QUESTION (10 marks)

A Si0.65Ge0.35 layer of thickness h = 10 nm lies between thick Si layers. The oxide of a shallow trench is then densified in a furnace. The wafer is heated linearly from T₀ = 973 K to Tₚ = 1273 K at β = 0.2 K/s, held at Tₚ for tₚ = 600 s, and cooled linearly to T₀ at the same rate.

(a) Find the peak germanium fraction after this cycle, and the peak loss.
(b) With the ramps unchanged, find the plateau time that gives a fractional peak loss of 0.1.

Premises and conventions

• The germanium fraction x varies with depth z and time t alone. The layer centre is z = 0. At t = 0, x = x₀ for |z| < h/2 and x = 0 elsewhere.
• The Si layers are treated as infinitely thick, and no germanium enters or leaves the stack.
• The density of lattice sites is uniform, so the germanium per area is proportional to ∫ x dz.
• One interdiffusivity D holds at every depth and composition. It depends on temperature as D(T) = Dₚ exp[−(Eₐ/k)(1/T − 1/Tₚ)], where k is the Boltzmann constant. The values Dₚ = 0.01 nm²/s and Eₐ = 4 eV are assumed, so the numerical answers are those of the model.
• Peak loss means x₀ minus the peak fraction. Fractional peak loss is this difference divided by x₀.

WRONG ATTEMPT: THE ANSWERS REACHED HERE ARE FALSE

Line 1. The diffusion equation is ∂x/∂t = D(T(t)) ∂²x/∂z². Define the thermal budget θ by dθ = D dt, with θ = 0 at the start. Then

  ∂x/∂θ = ∂²x/∂z².

Line 2. On a ramp, dt = dT/β in magnitude. With p = T/Tₚ, p₀ = T₀/Tₚ and γ = Eₐ/(kTₚ), each ramp contributes DₚTₚJ/β, where

  J = ∫ exp[−γ(1/p − 1)] dp, from p₀ to 1.

The whole cycle gives

  θ = Dₚ(tₚ + 2TₚJ/β).

Here γ = 36.5 and J = 0.0260. Each ramp counts as 166 s at the plateau temperature, and θ = 9.31 nm².

Line 3. A slab with edges at z = −b and z = +b spreads into

  x(z,θ) = (x₀/2) { erf[(b − z)/(2√θ)] + erf[(b + z)/(2√θ)] }.

Line 4. The layer has thickness h, so b = h.

Line 5. At the centre, z = 0, the two terms are equal:

  x(0,θ) = x₀ erf[h/(2√θ)].   (WRONG)

Line 6. The peak fraction is 0.343 and the peak loss is 0.00718.   (WRONG)

Line 7. For part (b), let y solve erf(y) = 1 − 0.1, which gives y = 1.16. Setting h/(2√θ) = y gives θ = h²/(4y²). Subtracting the ramps leaves a plateau time of 1520 s.   (WRONG)

THE SYMPTOM

The answer in line 6 demands more germanium than the layer contains.

Divide the initial layer into slices of width ds at depth s. After a budget θ, the slice at s contributes to the fraction at z the amount

  x₀ ds exp[−(z − s)²/(4θ)] / √(4πθ).

The exponential is at most 1, and the slices have total width h. Hence at every depth

  x(z,θ) ≤ x₀h/√(4πθ).

For this cycle the ceiling is 0.324. The attempt's peak fraction, 0.343, lies above it.

The area under the attempted profile shows the size of the surplus. The profile in line 3 is a sum of such spread slices over the width 2b. Each spread slice keeps its area, so

  ∫ x dz = 2b x₀, taken over all z.

With b = h this is 2hx₀, whereas the layer started with hx₀. The attempt has doubled the germanium.

THE FAULTY LINE

Line 4 is at fault. The edges z = −b and z = +b are 2b apart, so 2b = h and b = h/2. The quantity b is the distance from the centre to one interface, which is half the thickness. Lines 1 to 3 stand. Lines 5 to 7 inherit the error.

MENDED DERIVATION

Step 1. Budget as the time variable [1 mark]

Since D depends on time alone through T(t), the chain rule gives ∂x/∂t = D ∂x/∂θ. Dividing the diffusion equation by D > 0 leaves

  ∂x/∂θ = ∂²x/∂z², with θ = ∫ D(T(t)) dt.

At constant temperature θ = Dt. For a varying temperature the time integral takes the place of Dt.

Step 2. Value of the budget [2 marks]

The integral J has a closed form. Let Ei(−q) = −∫ (e⁻ᵛ/v) dv, taken from q to ∞, for q > 0. Differentiation confirms that

  d/dp [p exp(−γ/p) + γ Ei(−γ/p)] = exp(−γ/p),

because the terms ±(γ/p) exp(−γ/p) cancel. Therefore

  J = 1 + γ exp(γ) Ei(−γ) − exp(γ) [p₀ exp(−γ/p₀) + γ Ei(−γ/p₀)].

This gives J = 0.0260. The plateau contributes 6 nm² and the two ramps together contribute 3.31 nm². Their sum is θ = 9.31 nm², so √θ = 3.05 nm.

Step 3. Profile of the layer [2 marks]

Add the spread slices between the true edges:

  x(z,θ) = x₀ ∫ exp[−(z − s)²/(4θ)] / √(4πθ) ds, from s = −h/2 to s = +h/2.

The substitution v = (s − z)/(2√θ) turns this into

  x(z,θ) = (x₀/2) { erf[(h/2 − z)/(2√θ)] + erf[(h/2 + z)/(2√θ)] }.

As θ → 0, both error functions tend to 1 inside the layer. Outside it, one tends to 1 and the other to −1. The initial square profile is recovered.

Step 4. Position and height of the peak [2 marks]

The slope of the profile is

  ∂x/∂z = x₀/(2√(πθ)) { exp[−(h/2 + z)²/(4θ)] − exp[−(h/2 − z)²/(4θ)] }.

Since (h/2 + z)² − (h/2 − z)² = 2hz, the slope is negative for z > 0 and positive for z < 0. The peak is therefore at the centre, where

  x(0,θ) = x₀ erf[h/(4√θ)].

The fractional peak loss is

  1 − x(0,θ)/x₀ = erfc[h/(4√θ)].

Step 5. Answer to part (a) [1 mark]

The argument is h/(4√θ) = 0.819. Hence

  peak fraction = 0.264,
  peak loss = 0.0863,
  fractional peak loss = 0.247.

The peak fraction lies below the ceiling of 0.324. This holds for every θ > 0: erf(a) = (2/√π) ∫ exp(−v²) dv from 0 to a is less than 2a/√π for a > 0, and a = h/(4√θ) turns x₀ · 2a/√π into x₀h/√(4πθ).

Step 6. Answer to part (b) [2 marks]

The condition erf[h/(4√θ)] = 1 − 0.1 again requires the argument y = 1.16. Solving for the budget gives

  θ = h²/(16y²) = 4.62 nm².

The plateau time follows by subtracting the ramps:

  tₚ = h²/(16y²Dₚ) − 2TₚJ/β = 131 s.

SIZE OF THE ERROR

For the densification cycle in part (a):

  Peak fraction: correct 0.264; wrong 0.343.
  Peak loss: correct 0.0863; wrong 0.00718.
  Fractional peak loss: correct 0.247; wrong 0.0205.

The wrong peak fraction is too high by 0.0792, which is 30.0 % of the correct value. The correct peak loss is 12.0 times the loss claimed by the attempt.

In terms of thermal budget the error is a factor of 4, because

  erf[h/(2√θ)] = erf{h/[4√(θ/4)]}.

The attempt treats the layer as if it had received a quarter of its budget. Conversely, for a prescribed fractional loss it permits four times the correct budget.

For part (b), the ramps are a fixed part of that budget, so the plateau times differ by another factor: 1520 s instead of 131 s, a ratio of 11.6. If the wrong plateau time were used, the argument of the error function would be y/2. The fractional peak loss would then be erfc(y/2) = 0.411 instead of the intended 0.1.

The stated plateau of 600 s lies between the two times. The wrong formula accepts this cycle under the loss limit of part (b), while the correct formula rejects it.

The plot below shows the fractional peak loss against the plateau time tₚ from both formulas, for h = 10 nm, Tₚ = 1273 K and unchanged ramps from and to T₀ = 973 K at 0.2 K/s. The correct curve crosses the limit of 0.1 at 131 s, the wrong one only at 1520 s. At the stated plateau the two curves lie on opposite sides of the limit.

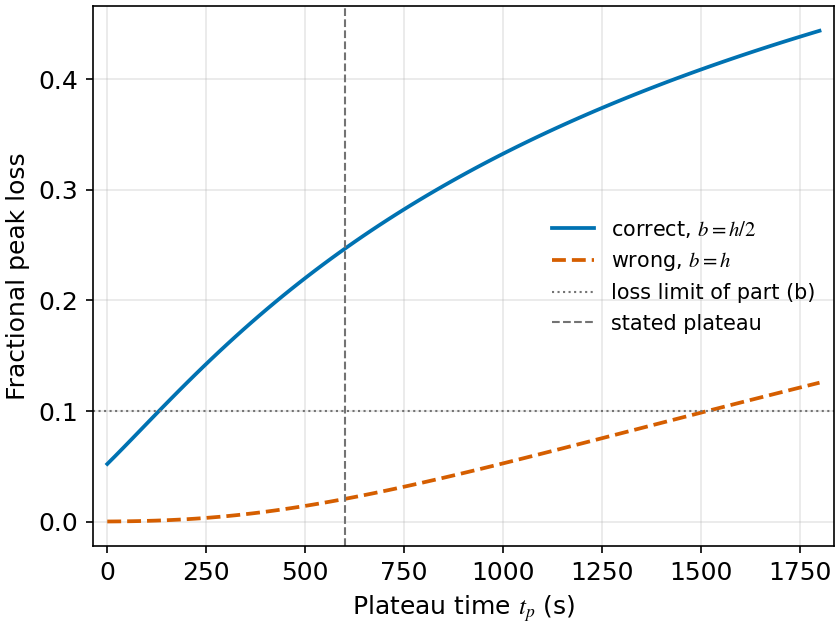

